# Dispersion coefficient of $ns^2$ dimers from the resonance line

## Problem

Two neutral atoms A and B, each with a closed-shell $ns^2\;{}^1S$ ground state, are held a distance $R$ apart. Their dispersion coefficient $C_6$ is defined by the leading term of the interaction energy at large $R$, $\Delta E=-C_6/R^6+\dots$. The resonance line of each atom is the transition $ns^2\;{}^1S\to ns\,np\;{}^1P$, with excitation energy $w$ and oscillator strength $f$. It is taken to be the lowest dipole-allowed excitation of the atom.

**(a)** Let the resonance line carry the whole dipole response of each atom. Show by two independent methods that the static polarizability is $\alpha=f/w^2$ and that $C_6$ equals the London expression

$$C_6^{\mathrm L}=\frac32\,\alpha_A\alpha_B\,\frac{w_Aw_B}{w_A+w_B},\tag{1}$$

which for like atoms becomes

$$C_6^{\mathrm L}=\frac34\,\alpha^2w.\tag{2}$$

**(b)** Let the atoms have further lines at higher energies. Show by each method that (1), evaluated with the full static polarizabilities and the resonance energies, is a lower bound on $C_6$.

**(c)** Evaluate the results for model atoms.

**(d)** State what each route assumes, and find the order in $1/R$ at which the two one-line models differ.

## Conventions and the coupling

Hartree atomic units are used: $\hbar=m_e=e=4\pi\varepsilon_0=1$. An excitation energy and its angular frequency are then the same number. Energies are in $E_h$, lengths in $a_0$, polarizabilities in $a_0^3$ and $C_6$ in $E_ha_0^6$. The zero of $\Delta E$ is the energy of the separated atoms, so a positive $C_6$ means attraction. The $z$ axis points from A to B. The indices $i,j$ run over $x,y,z$, while $k$ and $l$ number the lines of A and B.

The nuclei are fixed, the charges interact by the instantaneous Coulomb law, and the two charge clouds are taken not to overlap. Let the charges $q_a$ of atom A, nucleus included, lie at $\mathbf r_a$ measured from nucleus A, and the charges $q_b$ of atom B at $\mathbf r_b$ measured from nucleus B. With $\mathbf s=\mathbf r_b-\mathbf r_a$, the inverse distance of a pair of charges is

$$\frac1{|R\,\mathbf e_z+\mathbf s|}=\frac1R-\frac{s_z}{R^2}+\frac{3s_z^2-s^2}{2R^3}+\dots$$

Multiply by $q_aq_b$ and sum over both atoms. Since $\sum_aq_a=\sum_bq_b=0$, every term that lacks the coordinates of one of the atoms drops out. The first terms to survive are the mixed products in $3s_z^2-s^2$, namely $2\,\mathbf r_a\cdot\mathbf r_b-6z_az_b$. In terms of the dipole moments $\boldsymbol\mu_A=\sum_aq_a\mathbf r_a$ and $\boldsymbol\mu_B=\sum_bq_b\mathbf r_b$ they give

$$V=\frac1{R^3}\sum_it_i\,\mu_{Ai}\,\mu_{Bi},\qquad (t_x,t_y,t_z)=(1,1,-2).\tag{3}$$

Both routes take (3) as the interaction, and both need the sum

$$\sum_it_i^2=1+1+4=6.\tag{4}$$

## Route 1: perturbation theory over atomic states

### Step 1. Transition moments

The atomic Hamiltonian is taken to be nonrelativistic and free of spin terms. The dipole operator is a vector of odd parity that does not act on spin. By the Wigner–Eckart theorem it therefore connects the ground state $|0\rangle$ to odd-parity ${}^1P$ levels and to no others. Level $k$, at excitation energy $w_k>0$, has three components $|kj\rangle$ that transform like $x,y,z$. With a suitable choice of phases,

$$\langle kj|\mu_i|0\rangle=d_k\,\delta_{ij},\qquad\langle0|\boldsymbol\mu|0\rangle=0,\tag{5}$$

where $d_k$ is real. Sums over $k$ include an integral over any continuum.

The absorption oscillator strength of the line is defined as the sum over the three components of the upper level:

$$f_k=\frac23\,w_k\sum_{i,j}|\langle kj|\mu_i|0\rangle|^2=2w_kd_k^2.\tag{6}$$

### Step 2. Polarizability

A weak uniform field $F$ along $z$ adds $-\mu_zF$ to the Hamiltonian of one atom. The first-order shift vanishes by (5). The second-order shift is

$$E^{(2)}=-F^2\sum_k\frac{d_k^2}{w_k}.$$

The static polarizability is defined by $E^{(2)}=-\tfrac12\alpha F^2$. Comparison, with the use of (6), gives

$$\alpha=\sum_k\alpha_k,\qquad\alpha_k=\frac{2d_k^2}{w_k}=\frac{f_k}{w_k^2}\ge0.\tag{7}$$

For a single line this is $\alpha=f/w^2$, the first result required in (a).

### Step 3. Energy of the pair

The unperturbed states of the pair are products of atomic states, and the ground state $|00\rangle$ is nondegenerate. By (5) the expectation value of $V$ in $|00\rangle$ is zero. The matrix element of $V$ between $|00\rangle$ and a state with one atom left unexcited also vanishes, because it contains the factor $\langle0|\boldsymbol\mu|0\rangle$. For states with both atoms excited,

$$\langle ki,\,lj|V|00\rangle=\frac{t_i\,\delta_{ij}\,d_{Ak}\,d_{Bl}}{R^3},\tag{8}$$

and the excitation energy is $w_{Ak}+w_{Bl}$. The second-order Rayleigh–Schrödinger energy is therefore

$$\Delta E^{(2)}=-\frac1{R^6}\Big(\sum_it_i^2\Big)\sum_{k,l}\frac{d_{Ak}^2\,d_{Bl}^2}{w_{Ak}+w_{Bl}}.$$

Higher orders contain at least three factors of $V$, hence at least $R^{-9}$, and do not contribute to $C_6$. Insert (4), and replace each $d_k^2$ by $\tfrac12\alpha_kw_k$ from (7). The numerical factor is $6\cdot\tfrac12\cdot\tfrac12=\tfrac32$, so

$$C_6=\frac32\sum_{k,l}\alpha_{Ak}\,\alpha_{Bl}\,\frac{w_{Ak}\,w_{Bl}}{w_{Ak}+w_{Bl}}.\tag{9}$$

### Step 4. One line on each atom

If the resonance line carries the whole response, the double sum has a single term, with $\alpha_{Ak}=\alpha_A$ and $\alpha_{Bl}=\alpha_B$:

$$\boxed{C_6=\frac32\,\alpha_A\alpha_B\,\frac{w_Aw_B}{w_A+w_B}}$$

For like atoms the energy factor is $w^2/(2w)=w/2$, which gives $C_6=\tfrac34\alpha^2w$. This proves (1) and (2). By (4) and (8), the state in which both atoms are excited to $np_\sigma$, along the axis, supplies two thirds of the coefficient. The two states with parallel $np_\pi$ excitations supply the remaining third.

### Step 5. The lower bound

Write the energy factor in (9) as $h(x,y)=xy/(x+y)$. For positive arguments,

$$\frac{\partial h}{\partial x}=\frac{y^2}{(x+y)^2}>0,\qquad\frac{\partial h}{\partial y}=\frac{x^2}{(x+y)^2}>0.$$

The resonance lines are the lowest allowed ones, so $w_{Ak}\ge w_A$ and $w_{Bl}\ge w_B$. Hence $h(w_{Ak},w_{Bl})\ge h(w_A,w_B)$ in every term. The weights $\alpha_{Ak}\alpha_{Bl}$ are nonnegative, and the inequality survives the summation:

$$C_6\ge\frac32\,h(w_A,w_B)\sum_k\alpha_{Ak}\sum_l\alpha_{Bl}=C_6^{\mathrm L}.\tag{10}$$

By (7) the two sums are the full static polarizabilities, which proves (b). Since $h$ increases strictly, the inequality is strict as soon as either atom has a line of nonzero strength above its resonance energy.

## Route 2: zero-point energy of coupled oscillators

This route uses neither atomic wavefunctions nor the perturbation series. It finds the normal modes of two coupled linear systems and adds their zero-point energies.

### Step 1. The oscillator atom

Represent a line by an isotropic three-dimensional harmonic oscillator of unit mass, frequency $w$ and coordinate $\mathbf Q$, carrying the dipole moment $\boldsymbol\mu=\sqrt f\,\mathbf Q$. Here $f$ is introduced as the squared effective charge. In a field $F\cos\omega\tau$ along one axis, with $\tau$ the time, the equation of motion is

$$\ddot Q+w^2Q=\sqrt f\,F\cos\omega\tau.$$

The forced solution is $Q=\sqrt f\,F\cos\omega\tau/(w^2-\omega^2)$. The ratio of the induced dipole to the field is thus

$$\alpha(\omega)=\frac f{w^2-\omega^2},\qquad\alpha\equiv\alpha(0)=\frac f{w^2}.\tag{11}$$

The static value is the first result required in (a).

### Step 2. Normal modes of the pair

The coupling (3) does not mix different Cartesian axes. The Hamiltonian therefore separates into three parts, $H=\sum_iH_i$, with

$$H_i=\tfrac12\big(P_{Ai}^2+P_{Bi}^2\big)+\tfrac12\big(w_A^2Q_{Ai}^2+w_B^2Q_{Bi}^2\big)+c_i\,Q_{Ai}Q_{Bi},$$

where $P$ denotes the momentum conjugate to $Q$ and $c_i=t_i\sqrt{f_Af_B}/R^3$. The squared normal-mode frequencies $\Omega_{i\pm}^2$ are the eigenvalues of the force-constant matrix

$$K_i=\begin{pmatrix}w_A^2&c_i\\c_i&w_B^2\end{pmatrix}.$$

Their sum is the trace and their product is the determinant. With $f=\alpha w^2$ from (11),

$$\Omega_{i+}^2+\Omega_{i-}^2=w_A^2+w_B^2,\qquad\Omega_{i+}^2\Omega_{i-}^2=w_A^2w_B^2\,(1-\eta_i),\qquad\eta_i=\frac{t_i^2\alpha_A\alpha_B}{R^6}.\tag{12}$$

All six frequencies are real and positive when each $\eta_i<1$. The axial pair sets the strongest condition:

$$R^6>4\alpha_A\alpha_B.\tag{13}$$

### Step 3. Zero-point energy

Each normal mode has the ground-state energy $\Omega/2$, so the sum of the frequencies is needed. It follows from (12) through $(\Omega_++\Omega_-)^2=\Omega_+^2+\Omega_-^2+2\Omega_+\Omega_-$. Subtracting the zero-point energy of the separated atoms leaves

$$\Delta E=\frac12\sum_i\left[\sqrt{w_A^2+w_B^2+2w_Aw_B\sqrt{1-\eta_i}}-w_A-w_B\right].\tag{14}$$

At large $R$, $\sqrt{1-\eta_i}=1-\eta_i/2+O(\eta_i^2)$. The argument of the outer root becomes $(w_A+w_B)^2-w_Aw_B\eta_i+O(\eta_i^2)$, and the bracket becomes

$$-\frac{w_Aw_B}{2(w_A+w_B)}\,\eta_i+O(\eta_i^2).$$

By (4), $\sum_i\eta_i=6\alpha_A\alpha_B/R^6$. Hence

$$\boxed{\Delta E=-\frac32\,\alpha_A\alpha_B\,\frac{w_Aw_B}{w_A+w_B}\,\frac1{R^6}+O(R^{-12})}$$

This is (1) again, and $w_A=w_B$ gives (2).

### Step 4. Several lines on each atom

Give each atom a finite number of independent oscillators, with total dipole moment $\boldsymbol\mu=\sum_k\sqrt{f_k}\,\mathbf Q_k$. Let $D$ be the diagonal matrix of the $w_k^2$ and $v$ the column of the $\sqrt{f_k}$. For each axis the force-constant matrix is

$$K_i=\begin{pmatrix}D_A&t_iR^{-3}\,v_Av_B^{\mathsf T}\\t_iR^{-3}\,v_Bv_A^{\mathsf T}&D_B\end{pmatrix},$$

and $K_0$ denotes the same matrix without the coupling blocks. The responses (11) of the oscillators add. At the imaginary frequency $\omega=\mathrm iu$, with $u$ real, their sum is

$$\alpha(\mathrm iu)=v^{\mathsf T}(u^2+D)^{-1}v=\sum_k\alpha_k\,\frac{w_k^2}{w_k^2+u^2},\qquad\alpha_k=\frac{f_k}{w_k^2}.\tag{15}$$

To sum the mode frequencies without finding them one by one, use

$$\int_0^\infty\ln\frac{u^2+\Omega^2}{u^2+w^2}\,du=\pi(\Omega-w).$$

This identity holds because both sides vanish at $\Omega=w$ and both have the derivative $\pi$ with respect to $\Omega$. A determinant is the product of its eigenvalues, so summing the identity over the modes gives

$$\Delta E=\frac1{2\pi}\sum_i\int_0^\infty\ln\frac{\det(u^2+K_i)}{\det(u^2+K_0)}\,du.$$

Taking the Schur complement of the A block yields

$$\det(u^2+K_i)=\det(u^2+D_A)\,\det\!\Big(u^2+D_B-\frac{t_i^2\,\alpha_A(\mathrm iu)}{R^6}\,v_Bv_B^{\mathsf T}\Big).$$

The last determinant is evaluated with the matrix determinant lemma, $\det(M-\gamma vv^{\mathsf T})=(1-\gamma\,v^{\mathsf T}M^{-1}v)\det M$, for the invertible matrix $M=u^2+D_B$. The uncoupled determinants cancel, and

$$\Delta E=\frac1{2\pi}\sum_i\int_0^\infty\ln\!\left[1-\frac{t_i^2\,\alpha_A(\mathrm iu)\,\alpha_B(\mathrm iu)}{R^6}\right]du.\tag{16}$$

By (15), $0<\alpha(\mathrm iu)\le\alpha$. Under condition (13) the argument of the logarithm is therefore positive for every $u$, so no $K_i$ has a zero or negative eigenvalue, and the logarithm can be expanded in its power series. The first term, with (4), is the Casimir–Polder formula

$$C_6=\frac3\pi\int_0^\infty\alpha_A(\mathrm iu)\,\alpha_B(\mathrm iu)\,du.\tag{17}$$

### Step 5. The lower bound

For every line with $w_k\ge w$,

$$\frac{w_k^2}{w_k^2+u^2}-\frac{w^2}{w^2+u^2}=\frac{u^2\,(w_k^2-w^2)}{(w_k^2+u^2)(w^2+u^2)}\ge0.$$

Multiplying by $\alpha_k\ge0$ and summing gives a bound at each imaginary frequency:

$$\alpha(\mathrm iu)\ge\alpha\,\frac{w^2}{w^2+u^2}.\tag{18}$$

The integral that arises when (18) is inserted in (17) is done by partial fractions:

$$\int_0^\infty\frac{w_A^2w_B^2\,du}{(w_A^2+u^2)(w_B^2+u^2)}=\frac{w_A^2w_B^2}{w_B^2-w_A^2}\left(\frac\pi{2w_A}-\frac\pi{2w_B}\right)=\frac\pi2\,\frac{w_Aw_B}{w_A+w_B}.\tag{19}$$

The final form extends to $w_A=w_B$ by continuity. Both sides of (18) are positive, so the inequalities for A and B may be multiplied, and

$$C_6\ge\frac3\pi\,\alpha_A\alpha_B\cdot\frac\pi2\,\frac{w_Aw_B}{w_A+w_B}=C_6^{\mathrm L}.$$

This proves (b) a second time.

## Part (c): model atoms

**One line.** Take two model $ns^2$ atoms with the assumed polarizabilities and resonance energies in the table. All the numbers that follow belong to these models. The oscillator strengths come from $f=\alpha w^2$ and the like-atom coefficients from (2).

| Model atom | Assumed $\alpha$ ($a_0^3$) | Assumed $w$ ($E_h$) | $f$ | $C_6$ of the like pair ($E_ha_0^6$) |
|---|---|---|---|---|
| A | 40 | 0.2 | 1.600 | 240 |
| B | 70 | 0.15 | 1.575 | 551 |

For the mixed pair, (1) gives $C_6$ = 360 $E_ha_0^6$.

**Two lines.** Keep the total polarizability and the resonance energy of atom A, but move an assumed fraction $p$ = 0.05 of the polarizability to a second line at an assumed energy $w'$ = 0.4 $E_h$. The oscillator strengths become $(1-p)\alpha w^2$ = 1.52 and $p\,\alpha w'^2$ = 0.320. For two such atoms the four terms of (9) add to

$$C_6=\frac34\,\alpha^2\left[(1-p)^2\,w+4p(1-p)\,\frac{ww'}{w+w'}+p^2\,w'\right].\tag{20}$$

The value is 248 $E_ha_0^6$. It exceeds the bound of 240 $E_ha_0^6$ by 3.4 %, in agreement with (10).

The choice of inputs to (2) matters. If $\alpha$ is replaced by the resonance line's own share $(1-p)\alpha$, the result is the first term of (20), 217 $E_ha_0^6$, which is a weaker lower bound. If the full $\alpha$ is kept but $w$ is replaced by $w'$, the result is 480 $E_ha_0^6$, which lies above the value of (20). An energy higher than the lowest allowed one therefore does not guarantee a lower bound.

## Part (d): what each route assumes

### Premises common to both

1. The nuclei are fixed and the interaction is the instantaneous Coulomb interaction, so retardation is left out.
2. The atoms are neutral and their charge clouds do not overlap. Electron exchange between them is left out.
3. The interaction is represented by its dipole–dipole term (3).
4. Each atom is isotropic, and the pair is in its ground state.
5. For the equality $C_6=C_6^{\mathrm L}$, one line carries the whole polarizability of each atom.
6. For the inequality $C_6\ge C_6^{\mathrm L}$, premise 5 is dropped. Instead, $\alpha$ is the full static polarizability, the strengths are nonnegative, and no allowed line lies below $w$. A forbidden level has zero weight in (7) and (15), so it may lie below $w$ without affecting the proof.

Neither route uses a sum rule or sets $f$ equal to the number of valence electrons.

### Premises of Route 1

Route 1 assumes a nondegenerate ${}^1S$ ground state, a spin-free Hamiltonian that gives the selection rule (5), and an expansion of the energy in powers of $V$. It makes no assumption about the shape of the potential that binds the electrons. The labels $ns^2$ and $ns\,np$ name the states but do not enter the algebra, so the states in (5) may be fully correlated atomic states. The positivity needed for the bound is derived: it follows from $d_k^2\ge0$ and $w_k>0$.

### Premises of Route 2

Route 2 assumes that each atom can be replaced by a finite set of harmonic oscillators, whose dipole moment responds linearly to a field of any strength. The positivity of the $f_k$ is built in, since they are squared charges. Quantum mechanics enters through the zero-point energy $\Omega/2$ of each mode. The energies (14) and (16) need no expansion in the coupling, but they do need the stability condition (13).

Route 2 does not itself show that an atom may be replaced by oscillators. That follows from comparing the routes. Insert (15) in (17) and integrate each product with (19): the result is (9), term by term. Oscillators with the frequencies $w_k$ and the strengths (6) of the atom thus have the same $C_6$ as the atom.

### Where the two one-line models differ

Take like atoms and define $\lambda=\alpha/R^3$.

In Route 1, restrict each atom to its ground state and the three components of the resonance level. By (8), $V$ couples $|00\rangle$ to the normalized combination $(|xx\rangle+|yy\rangle-2|zz\rangle)/\sqrt6$, in which the letters give the excited component on A and on B. This state lies at $2w$, and the coupling element is $g=\sqrt6\,d^2/R^3$, so that $g^2=\tfrac32w^2\lambda^2$. Parity forbids dipole matrix elements within the ${}^1P$ level, so the two states form a closed block. Its lower eigenvalue, $w-\sqrt{w^2+g^2}$, is

$$\Delta E_1=w\left[1-\sqrt{1+\tfrac32\lambda^2}\right]=-\frac34\,w\lambda^2+\frac9{32}\,w\lambda^4+\dots\tag{21}$$

The series converges for $\tfrac32\lambda^2<1$.

In Route 2, the eigenvalues of $K_i$ for like atoms are $w^2(1\pm t_i\lambda)$. For $\lambda<\tfrac12$, which is condition (13),

$$\Delta E_2=\frac w2\left[2\sqrt{1+\lambda}+2\sqrt{1-\lambda}+\sqrt{1+2\lambda}+\sqrt{1-2\lambda}-6\right]=-\frac34\,w\lambda^2-\frac{45}{64}\,w\lambda^4-\dots\tag{22}$$

The table compares both energies with $\Delta E_{\mathrm L}=-C_6^{\mathrm L}/R^6$ for two one-line atoms A.

| $R$ ($a_0$) | $\lambda$ | $-\Delta E_{\mathrm L}$ (meV) | $\Delta E_1/\Delta E_{\mathrm L}$ | $\Delta E_2/\Delta E_{\mathrm L}$ |
|---|---|---|---|---|
| 10 | 0.0400 | 6.53 | 0.999401 | 1.001505 |
| 15 | 0.0119 | 0.573 | 0.999947 | 1.000132 |
| 20 | 0.00500 | 0.102 | 0.999991 | 1.000023 |

At each distance the four-state atoms attract less strongly than $\Delta E_{\mathrm L}$ indicates, and the oscillator atoms more strongly. The bound of part (b) is therefore a statement about the coefficient $C_6$, and it does not carry over to the binding energy at finite $R$. Equations (21) and (22) have $R^{-12}$ terms of opposite sign, so $\alpha$ and $w$ do not determine that order. They do determine the common leading term, $-\tfrac34\alpha^2w/R^6$.

The distance $R$ is varied in the figure, which shows the energies (21) and (22) divided by $\Delta E_{\mathrm L}$ for two one-line atoms A with $\alpha$ = 40 $a_0^3$ and $w$ = 0.2 $E_h$. As $R$ grows, the oscillator atoms approach the London term from above, as $1+\tfrac{15}{16}\lambda^2$, and the four-state atoms from below, as $1-\tfrac38\lambda^2$. Both relative deviations fall off as $R^{-6}$.

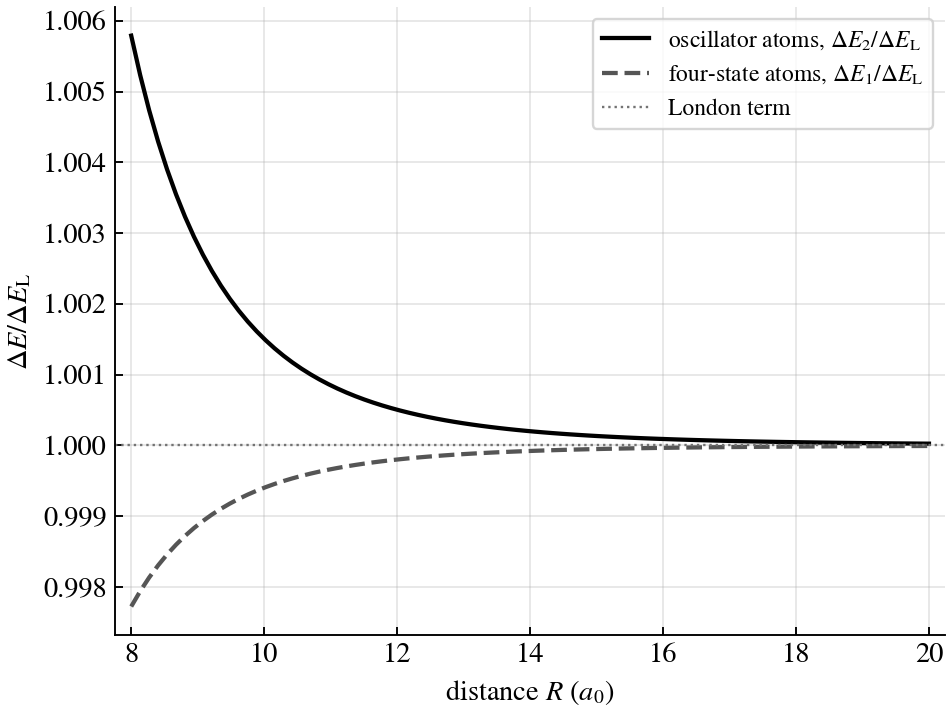

